# Moment analysis of MCD and the spin–orbit splitting of a broad band

**Problem.** A centre in a solid has a broad S → P absorption band in a magnetic field.

(a) Show that the zeroth and first moments of its magnetic circular dichroism (MCD) are independent of vibronic coupling, Jahn–Teller coupling included.

(b) For ²S → ²P, relate the difference between the $\sigma_+$ and $\sigma_-$ centroids to the spin–orbit splitting.

(c) Specialise to a diamagnetic band of the U or F′ type, and evaluate the result for a model centre.

## Premises and conventions

**P1. States.** The ground manifold has one orbital state $|s\rangle$. The excited manifold has three real orbital states $|x\rangle,|y\rangle,|z\rangle$. Both have the same spin, $S=\tfrac12$ or $S=0$. Neither the field nor the nuclear motion mixes them with each other or with further electronic states. Angular momenta are in units of $\hbar$, and in the excited manifold $(L_j)_{kl}=-i\epsilon_{jkl}$. Hence

$$|\pm\rangle=\frac{|x\rangle\pm i|y\rangle}{\sqrt2},\qquad L_z|\pm\rangle=\pm|\pm\rangle .$$

**P2. Hamiltonians.** With the field $B$ along $+z$ and $\mu_B>0$,

$$H_g=H_0+g\mu_BBS_z,\qquad H_e=E_0+H_0+g\mu_BBS_z+W,$$

$$W=V(Q)+\lambda\,\mathbf L\cdot\mathbf S+bL_z,\qquad b=g_{\rm orb}\mu_BB. \tag{1}$$

Here $H_0$ is the ground-state Hamiltonian of the nuclear coordinates $Q$. The electronic parameters $E_0$, $\lambda$, $g_{\rm orb}$ and $g$ are constants, and the spin factor $g$ is the same in both manifolds.

**P3. Vibronic coupling.** $V(Q)$ is spin-free, Hermitian and even under time reversal. In the real basis $x,y,z$ it is therefore a real symmetric matrix. Its strength and its dependence on $Q$ are arbitrary, provided the moments used below are finite. Its traceless part is the Jahn–Teller coupling.

**P4. Light.** The light travels along $+z$, and $\sigma_\pm$ has an electric field proportional to $\mathrm{Re}[(\mathbf e_x\pm i\mathbf e_y)e^{-i\omega t}]$. The dipole component $d_j$ takes $|s\rangle$ to $d\,|j\rangle$, with $d$ independent of $Q$ and of spin (Condon premise). Absorption of $\sigma_\pm$ light is then described, apart from the factor $d$, by

$$D_\pm=|\pm\rangle\langle s| ,$$

which acts as the identity on spin and nuclear variables.

**P5. Absorption.** The ground manifold is in equilibrium at temperature $T$, with density operator $\rho\propto e^{-H_g/kT}$, and the excited manifold is empty. The light is weak, so the golden rule applies. The band is isolated, and the refractive index is taken as constant. The absorption coefficient at photon energy $E$ is then $\alpha_\pm=KEf_\pm(E)$, with $K$ a constant and

$$f_\pm(E)=\sum_{a,n}p_a\,|\langle n|D_\pm|a\rangle|^2\,\delta(E-E_n+E_a). \tag{2}$$

The states $|a\rangle$, with populations $p_a$, are eigenstates of $H_g$. The states $|n\rangle$ are the vibronic eigenstates of $H_e$.

Define the MCD shape function and the moments by

$$\Phi=f_+-f_-,\qquad M_j^\pm=\int E^jf_\pm\,dE,\qquad m_j=\int E^j\,\Phi\,dE=M_j^+-M_j^- .$$

## (a) Invariance of the two lowest moments

**Step 1. Zeroth moment.** Integration of (2) removes the delta function. The remaining sum over $n$ is a trace over the excited manifold:

$$M_0^\pm=\sum_n\langle n|D_\pm\rho D_\pm^\dagger|n\rangle=\mathrm{Tr}\,(D_\pm\rho D_\pm^\dagger).$$

A trace is the same in every orthonormal basis, so the vibronic eigenstates need not be known. Cyclic invariance and $D_\pm^\dagger D_\pm=|s\rangle\langle s|$ give

$$M_0^\pm=\mathrm{Tr}\,\rho=1,\qquad m_0=0. \tag{3}$$

Since each band has unit area, $M_1^\pm$ is its centroid.

**Step 2. First moment as a trace.** Because $|a\rangle$ and $|n\rangle$ are eigenstates,

$$(E_n-E_a)\langle n|D_\pm|a\rangle=\langle n|H_eD_\pm-D_\pm H_g|a\rangle .$$

The terms $H_0$ and $g\mu_BBS_z$ occur in both Hamiltonians and, by P4, commute with $D_\pm$. They cancel, leaving

$$(E_n-E_a)\langle n|D_\pm|a\rangle=\langle n|(E_0+W)D_\pm|a\rangle . \tag{4}$$

Multiply (4) by $p_a\langle a|D_\pm^\dagger|n\rangle$, sum over $a$ and $n$, and use $\sum_n|n\rangle\langle n|=1$:

$$M_1^\pm=\mathrm{Tr}\,[\rho D_\pm^\dagger(E_0+W)D_\pm]=E_0+\big\langle\,\langle\pm|W|\pm\rangle\,\big\rangle . \tag{5}$$

The outer brackets denote the thermal average over the spin and nuclear variables of the ground manifold.

**Step 3. The three terms of $W$.** For the vibronic term,

$$\langle\pm|V|\pm\rangle=\tfrac12(V_{xx}+V_{yy})\pm\tfrac i2(V_{xy}-V_{yx})=\tfrac12(V_{xx}+V_{yy}), \tag{6}$$

because $V$ is symmetric. Its thermal average, written $\bar v$, is the same for both polarisations.

The orbital Zeeman term gives $\langle\pm|bL_z|\pm\rangle=\pm b$.

The operators $L_x$ and $L_y$ take $|\pm\rangle$ into multiples of $|z\rangle$, so their diagonal elements vanish. The spin–orbit term therefore gives $\langle\pm|\lambda\mathbf L\cdot\mathbf S|\pm\rangle=\pm\lambda S_z$.

**Step 4. Difference of the centroids.** Inserting these terms in (5),

$$M_1^\pm=E_0+\bar v\pm\big(b+\lambda\langle S_z\rangle\big),$$

$$\boxed{m_0=0,\qquad m_1=2g_{\rm orb}\mu_BB+2\lambda\langle S_z\rangle .} \tag{7}$$

The average $\langle S_z\rangle$ is fixed by $H_g$, which does not contain $V$. Both moments are thus independent of the vibronic coupling. No expansion in $V$, $\lambda$ or $B$ was made, so (7) holds at any strength of these within P1–P5.

Because $m_0=0$, the value of $m_1$ does not depend on the origin of energy. In terms of the absorption coefficients the constant $K$ cancels:

$$m_1=\frac{\int(\alpha_+-\alpha_-)\,dE}{\int(\alpha_++\alpha_-)\,dE/(2E)} .$$

## (b) The ²S → ²P band

**Step 5. Spin polarisation.** $H_g$ is the sum of a nuclear part and a spin part, so $\rho$ factorises. The spin levels lie at $\pm\tfrac12g\mu_BB$. With $\theta=g\mu_BB/2kT$,

$$\langle S_z\rangle=\frac{\tfrac12e^{-\theta}-\tfrac12e^{\theta}}{e^{-\theta}+e^{\theta}}=-\tfrac12\tanh\theta .$$

**Step 6. Spin–orbit splitting.** For $L=1$ and $S=\tfrac12$,

$$\mathbf L\cdot\mathbf S=\tfrac12\left[J(J+1)-2-\tfrac34\right],$$

which equals $\tfrac12$ for $J=\tfrac32$ and $-1$ for $J=\tfrac12$. The electronic splitting, defined at $V=0$ and $B=0$, is

$$\Delta=E(\tfrac32)-E(\tfrac12)=\tfrac32\lambda .$$

**Step 7. Result.** Substitution in (7) gives

$$\boxed{M_1^+-M_1^-=2g_{\rm orb}\mu_BB-\tfrac23\,\Delta\tanh\frac{g\mu_BB}{2kT}.} \tag{8}$$

The first term is orbital and independent of temperature. The second follows the spin polarisation. For $g>0$ and $B>0$, it lowers the $\sigma_+$ centroid relative to the $\sigma_-$ centroid when $\Delta>0$.

Subtracting (8) at two temperatures in the same field removes the orbital term:

$$\Delta=-\frac32\,\frac{m_1(T_1)-m_1(T_2)}{\tanh\theta_1-\tanh\theta_2}.$$

The band width does not appear. The magnitude and sign of $\Delta$ therefore follow from the MCD even when the two $J$ components are unresolved.

## (c) The diamagnetic band

**Step 8. Orbital term.** Model a U or F′ centre as two electrons with a ¹S ground state and a bound ¹P excited state. Then $\mathbf S=0$, and (7) reduces to

$$\boxed{m_1=2g_{\rm orb}\mu_BB} \tag{9}$$

at every temperature.

**Step 9. Width.** Subtract $M_1^\pm\langle n|D_\pm|a\rangle$ from both sides of (4). For $S=0$,

$$(E_0+W-M_1^\pm)|\pm\rangle=(V-\bar v)|\pm\rangle .$$

Taking the squared modulus, weighting with $p_a$ and summing gives the variance

$$\int(E-M_1^\pm)^2f_\pm\,dE=\big\langle\,\langle\pm|(V-\bar v)^2|\pm\rangle\,\big\rangle .$$

The matrix $(V-\bar v)^2$ is real and symmetric, so by the argument of (6) the variance is the same for both polarisations. It is also independent of $B$. The coupling that drops out of $m_1$ thus sets the width of the band.

**Step 10. A solvable model.** Take a cubic site with the field along a cube axis. Let $H_0$ be a harmonic potential without nuclear kinetic energy. The sum over $a$ becomes an integral over $Q$ with Boltzmann weight, and Steps 1–4 hold unchanged.

Couple the P state to a breathing coordinate $Q_1$ and a Jahn–Teller pair $Q_2,Q_3$, all in energy units. They are independent Gaussian variables of zero mean, with variances $\sigma_A^2$, $\sigma_E^2$ and $\sigma_E^2$. Let $V$ be diagonal, with

$$V_{xx}=u+w,\qquad V_{yy}=u-w,\qquad V_{zz}=Q_1+Q_2,$$

$$u=Q_1-\tfrac12Q_2,\qquad w=\tfrac{\sqrt3}{2}Q_3 .$$

Then $u$ and $w$ are independent, with $\sigma_u^2=\sigma_A^2+\tfrac14\sigma_E^2$ and $\sigma_w^2=\tfrac34\sigma_E^2$. The state $|z\rangle$ is neither excited nor mixed in. In the basis $|+\rangle,|-\rangle$,

$$W=\begin{pmatrix}u+b&w\\ w&u-b\end{pmatrix},$$

with eigenvalues $u\pm R$, where $R=\sqrt{w^2+b^2}$.

The projectors on the two eigenstates are $\tfrac12[1\pm(W-u)/R]$. Their diagonal elements give the $\sigma_+$ weights, $\tfrac12(1+b/R)$ for the upper line and $\tfrac12(1-b/R)$ for the lower. For $\sigma_-$ the weights are interchanged.

The MCD at fixed $Q$ is therefore a pair of lines of weights $\pm b/R$, separated by $2R$. Jahn–Teller coupling reduces the weights and increases the separation by the same factor. Their product is $2b$, in agreement with (9).

**Step 11. Band shapes.** Let $G_s$ be the normalised Gaussian of zero mean and standard deviation $s$, and put $\xi=E-E_0$. Averaging over $u$ and $w$ gives

$$\Phi(\xi)=\int G_{\sigma_w}(w)\,\frac bR\,\big[G_{\sigma_u}(\xi-R)-G_{\sigma_u}(\xi+R)\big]\,dw. \tag{10}$$

At $B=0$ the two lines have equal weights and lie at $u\pm w$. The absorption shape is then $G_\sigma(\xi)$, with $\sigma^2=\sigma_u^2+\sigma_w^2=\sigma_A^2+\sigma_E^2$.

A Gaussian of standard deviation $\sigma_u$ centred at $\pm R$ has third moment $\pm(R^3+3R\sigma_u^2)$. Equation (10) therefore gives

$$\int\xi^3\Phi\,d\xi=2b\,(b^2+\sigma_w^2+3\sigma_u^2)=2b\left(b^2+3\sigma_A^2+\tfrac32\sigma_E^2\right).$$

At fixed $\sigma$, the shape of the MCD thus depends on the Jahn–Teller fraction $\eta=\sigma_E^2/\sigma^2$.

For $\eta=0$ the two bands are shifted rigidly, and $\Phi=G_\sigma(\xi-b)-G_\sigma(\xi+b)$. To first order in $b$ this is $2b\,\xi\,G_\sigma(\xi)/\sigma^2$, which has its maximum at $\xi=\sigma$. Reading the signal at that point as a rigid shift defines an apparent orbital factor:

$$r=\frac{\Phi(\sigma)}{G_\sigma(0)},\qquad g_{\rm app}=\frac{\sqrt e\,\sigma\,r}{2\mu_BB}. \tag{11}$$

**Step 12. Numerical illustration.** Take $B$ = 5 T and the assumed model parameters $g_{\rm orb}$ = 0.6 and $\sigma$ = 0.12 eV. The zero-field band has a full width at half maximum of $\sigma\sqrt{8\ln2}$ = 0.283 eV.

The orbital Zeeman energy is $b$ = 0.174 meV. By (9) the centroids differ by

**$m_1$ = 0.347 meV,**

which is 0.123 % of that width, with the $\sigma_+$ centroid the higher.

Equations (10) and (11) give the following values for three assumed Jahn–Teller fractions.

| $\eta$ | $\sigma_u$ (meV) | $\sigma_w$ (meV) | $r$ (%) | $g_{\rm app}$ |
|---|---|---|---|---|
| 0 | 120 | 0 | 0.176 | 0.600 |
| 0.5 | 94.9 | 73.5 | 0.231 | 0.789 |
| 1 | 60 | 104 | 0.288 | 0.983 |

The three model bands have the same zero-field absorption but different MCD amplitudes. The rigid-shift reading overestimates $g_{\rm orb}$ by a factor of 1.32 for $\eta$ = 0.5 and 1.64 for $\eta$ = 1. The first moment is the same for all three, and returns $g_{\rm orb}=m_1/2\mu_BB$ = 0.600 in each case.

The two lobes of the MCD grow taller and move towards the band centre as $\eta$ increases, while the far wings weaken, so that the first moment stays at 0.347 meV. The curves show $\Phi/G_\sigma(0)$ from (10) for the three Jahn–Teller fractions, with $B$ = 5 T, $g_{\rm orb}$ = 0.6 and $\sigma$ = 0.12 eV held fixed. Their heights at the marked energy $\xi=\sigma$ are the values of $r$ in the table.

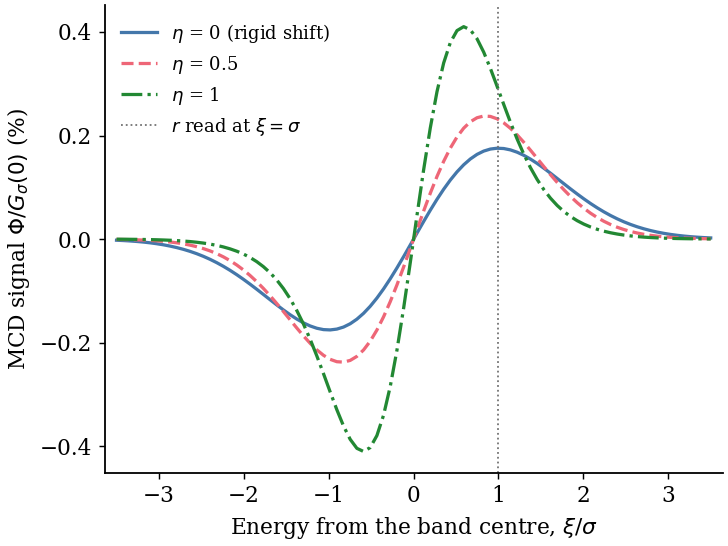

